# Electrode and self-exchange rate constants: the Marcus relation

**Claim.** Let O and R be the oxidised and reduced forms of a one-electron couple. $k_{ex}$ is the rate constant of self-exchange, O + R → R + O, in solution. $k_{el}$ is that of O + e⁻ → R at a metal electrode held at the formal potential. With the work of approach removed (superscript $c$),

$$\frac{k_{el}^{c}}{Z_{el}}=\left(\frac{k_{ex}^{c}}{Z_{ex}}\right)^{1/2}.$$

## 1. Premises

1. Each rate constant is $k=Z\,e^{-G^*/k_BT}$. $G^*$ is the free energy of the transition state relative to separated reactants. $Z$ contains the collision or site factor and the transmission factor.
2. Initial and final free energies are quadratic in the nuclear coordinates, with the same force constants.
3. At the electrode the electron comes from the Fermi level.
4. The solvent is a linear continuum of uniform permittivity. Its fast (electronic) polarisation has relative permittivity $\varepsilon_{op}$; fast and slow polarisation together have $\varepsilon_s>\varepsilon_{op}$.
5. O and R carry their charge as a uniform, rigid spherical shell of radius $a$. The permittivity is the same inside and outside the shell.
6. The metal is a perfect conductor with a plane surface, on both the fast and the slow time scale.
7. Contact geometry: the centres of two reacting ions are $R=2a$ apart; at the electrode the ion centre is $d=a$ from the surface.

## 2. Activation free energy

Let $x_i$ be the displacements from the initial equilibrium, $\Delta_i$ their values at the final equilibrium, and $\Delta G$ the free energy change at the reaction site:

$$G_i=\tfrac12\sum_i k_ix_i^2,\qquad G_f=\tfrac12\sum_i k_i(x_i-\Delta_i)^2+\Delta G .$$

Define the reorganisation energy

$$\lambda=\tfrac12\sum_i k_i\Delta_i^2 .$$

It is the energy of the final state at the initial equilibrium geometry, less its minimum. Being a sum over coordinates, it splits into a part from the bonds and a part from the solvent: $\lambda=\lambda_{in}+\lambda_{out}$.

The transition state is the lowest point with $G_i=G_f$. Expanding the square turns this condition into

$$\sum_i k_i\Delta_ix_i=\lambda+\Delta G .$$

Minimise $G_i$ on this plane with a multiplier $m$: $k_ix_i=m\,k_i\Delta_i$, so $x_i=m\Delta_i$. The constraint gives $2m\lambda=\lambda+\Delta G$. Since $G_i$ is convex, the stationary point is the minimum, and its height is

$$m^2\lambda=\frac{(\lambda+\Delta G)^2}{4\lambda}.$$

## 3. Work corrections

**Self-exchange.** Bringing O and R together costs $w_{ex}$. The product pair is again O and R at the same distance, so $\Delta G=0$ and

$$G^*_{ex}=w_{ex}+\frac{\lambda_{ex}}4 .$$

**Electrode.** Let $w_O$ and $w_R$ be the work of bringing O and R from the bulk to the reaction site. At the formal potential, O plus an electron in the metal and R are in equilibrium at equal bulk concentrations. The free energy change between bulk species is then zero, and at the site $\Delta G=w_R-w_O$. Hence

$$G^*_{el}=w_O+\frac{(\lambda_{el}+w_R-w_O)^2}{4\lambda_{el}}
=\frac{\lambda_{el}}4+W_{el},$$

$$W_{el}=\frac{w_O+w_R}2+\frac{(w_R-w_O)^2}{4\lambda_{el}} .$$

Define the corrected constants $k_{ex}^c=k_{ex}e^{w_{ex}/k_BT}$ and $k_{el}^c=k_{el}e^{W_{el}/k_BT}$. Then

$$k_{ex}^c=Z_{ex}e^{-\lambda_{ex}/4k_BT},\qquad k_{el}^c=Z_{el}e^{-\lambda_{el}/4k_BT}.$$

What remains is the ratio of the two reorganisation energies.

## 4. Inner part

Model the complex as six equal metal–ligand bonds of force constant $f$, whose equilibrium length changes by $\delta$ between O and R. One complex contributes

$$\lambda_{in,el}=6\cdot\tfrac12f\delta^2=3f\delta^2 .$$

In self-exchange one complex goes from O to R and the other from R to O. Each contributes $3f\delta^2$, because the sign of $\delta$ drops out:

$$\lambda_{in,ex}=6f\delta^2=2\lambda_{in,el}.$$

## 5. Outer part

**Reduction to electrostatics.** Let $W_\varepsilon[\rho]$ be the work of charging a distribution $\rho$ in a medium of relative permittivity $\varepsilon$. Start from $\rho$ in the relaxed solvent, with potential $\phi_s[\rho]$, and add the charge change $\Delta\rho$ in two ways.

- Slow polarisation frozen: the work is $\int\Delta\rho\,\phi_s[\rho]\,dV+W_{op}[\Delta\rho]$, as the fast part alone responds to $\Delta\rho$.
- Slow polarisation relaxed: the work is $\int\Delta\rho\,\phi_s[\rho]\,dV+W_s[\Delta\rho]$.

The difference is the reorganisation energy:

$$\lambda_{out}=W_{op}[\Delta\rho]-W_s[\Delta\rho].$$

**Self-exchange.** $\Delta\rho$ is $+e$ on one shell and $-e$ on the other. A shell of charge $q$ has self-energy $q^2/8\pi\varepsilon_0\varepsilon a$. Two shells that do not overlap interact as point charges at their centres. So

$$W_\varepsilon^{ex}=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\left(\frac1a-\frac1R\right).$$

**Electrode.** $\Delta\rho$ is a charge of magnitude $e$ on one shell; the metal responds as an image of opposite charge at distance $2d$. The image potential, averaged over the shell, has magnitude $e/(4\pi\varepsilon_0\varepsilon\,2d)$. The image charge is induced, so its energy carries a factor $\tfrac12$:

$$W_\varepsilon^{el}=\frac{e^2}{8\pi\varepsilon_0\varepsilon}\left(\frac1a-\frac1{2d}\right).$$

For $R=2d$ the brackets agree, and $W_\varepsilon^{el}=\tfrac12W_\varepsilon^{ex}$ for every $\varepsilon$. Contact geometry satisfies this condition. With $R=2a$ and $d=a$,

$$\lambda_{out,ex}=\frac{e^2}{8\pi\varepsilon_0a}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right),\qquad
\lambda_{out,el}=\tfrac12\lambda_{out,ex}.$$

## 6. Result

Both parts are halved, so $\lambda_{el}=\tfrac12\lambda_{ex}$. Therefore

$$\frac{k_{el}^c}{Z_{el}}=e^{-\lambda_{ex}/8k_BT}=\left(e^{-\lambda_{ex}/4k_BT}\right)^{1/2}=\left(\frac{k_{ex}^c}{Z_{ex}}\right)^{1/2}.$$

**Without image stabilisation (Hush limit).** Replace premise 6 by the assumption that the metal contributes no image term. Then $W_\varepsilon^{el}=e^2/8\pi\varepsilon_0\varepsilon a$, which equals $W_\varepsilon^{ex}$ at $R=2a$. The outer parts are now equal, while the inner part is still halved:

$$\lambda_{el}^{H}=\tfrac12\lambda_{in,ex}+\lambda_{out,ex}=\tfrac12\lambda_{ex}+\tfrac12\lambda_{out,ex},$$

$$\frac{k_{el}^{c,H}}{Z_{el}}=\left(\frac{k_{ex}^c}{Z_{ex}}\right)^{1/2}e^{-\lambda_{out,ex}/8k_BT}.$$

Since $\varepsilon_s>\varepsilon_{op}$, $\lambda_{out,ex}$ is positive and the corrected electrode constant lies below the square-root estimate.

## 7. Illustration: a model of Co(NH₃)₆³⁺/²⁺

The temperature is 298 K. All other inputs are assumed parameters of a model couple with six Co–N bonds, chosen to give a large inner part.

| Assumed parameter | Value |
|---|---|
| Shell radius $a$ | 3.5 Å |
| Bond force constant $f$ | 150 N/m |
| Bond length change $\delta$ | 0.2 Å |
| $\varepsilon_{op}$ | 1.8 |
| $\varepsilon_s$ | 78 |
| $Z_{ex}$ | 10⁸ m³ mol⁻¹ s⁻¹ |
| $Z_{el}$ | 100 m/s |

**Self-exchange.** The inner part is $6f\delta^2$ = 2.25 eV and the outer part is 1.12 eV, so the inner part is the larger. Their sum is $\lambda_{ex}$ = 3.36 eV, which gives

$k_{ex}^c$ = 6.02 × 10⁻⁷ m³ mol⁻¹ s⁻¹, and $k_{ex}^c/Z_{ex}$ = 6.02 × 10⁻¹⁵.

**Electrode.** The square root of this ratio is 7.76 × 10⁻⁸, so

$k_{el}^c$ = 7.76 × 10⁻⁶ m/s.

The direct route gives the same value: $\lambda_{el}$ = 1.68 eV inserted in $Z_{el}e^{-\lambda_{el}/4k_BT}$.

**Hush limit.** Here $\lambda_{el}^{H}$ = 2.24 eV. The estimate is multiplied by 0.00436, and the model's electrode constant falls to $k_{el}^{c,H}$ = 3.39 × 10⁻⁸ m/s.

The Hush limit runs parallel to the Marcus relation, both with slope 1/2 on logarithmic axes, and lies below it by the same factor throughout. Plotted is $k_{el}^c/Z_{el}$ against $k_{ex}^c/Z_{ex}$ as the inner part varies, with $T$ = 298 K, $a$ = 3.5 Å, $\varepsilon_{op}$ = 1.8 and $\varepsilon_s$ = 78 held fixed. The vertical line marks the model couple.

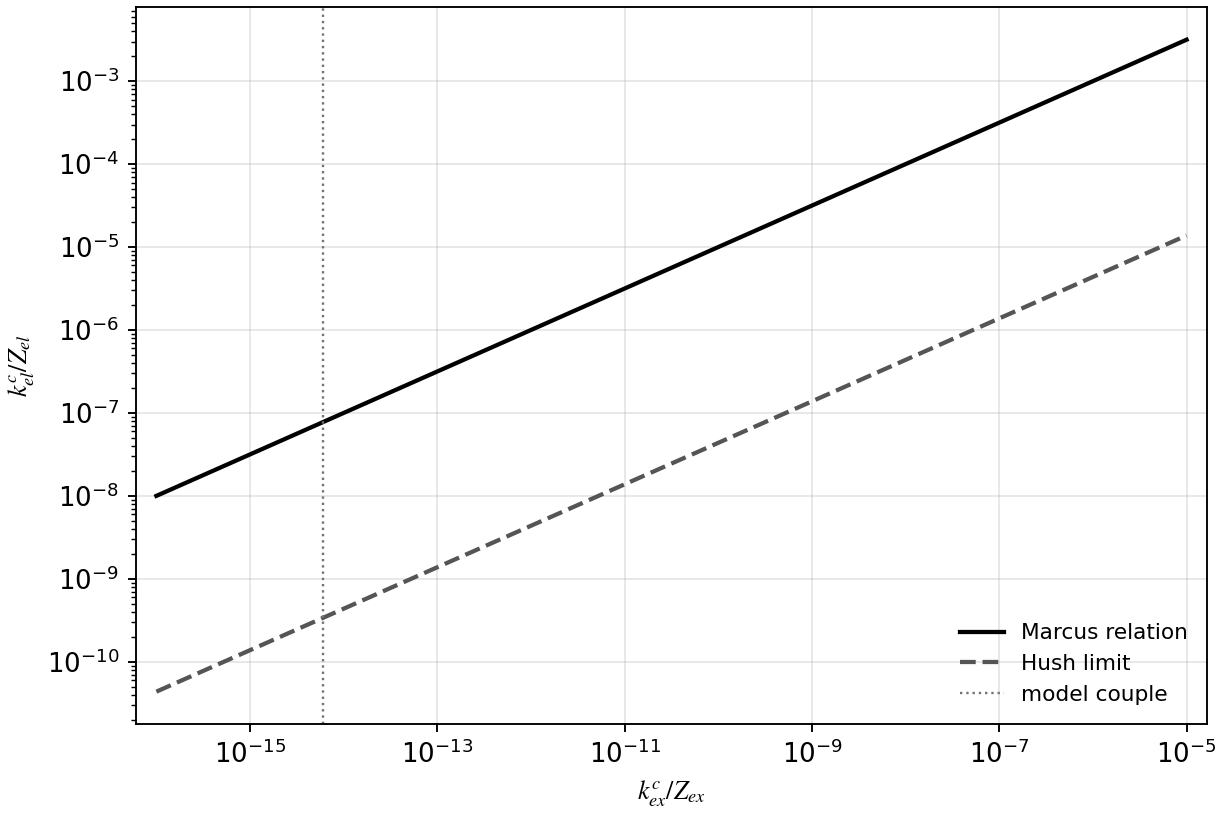

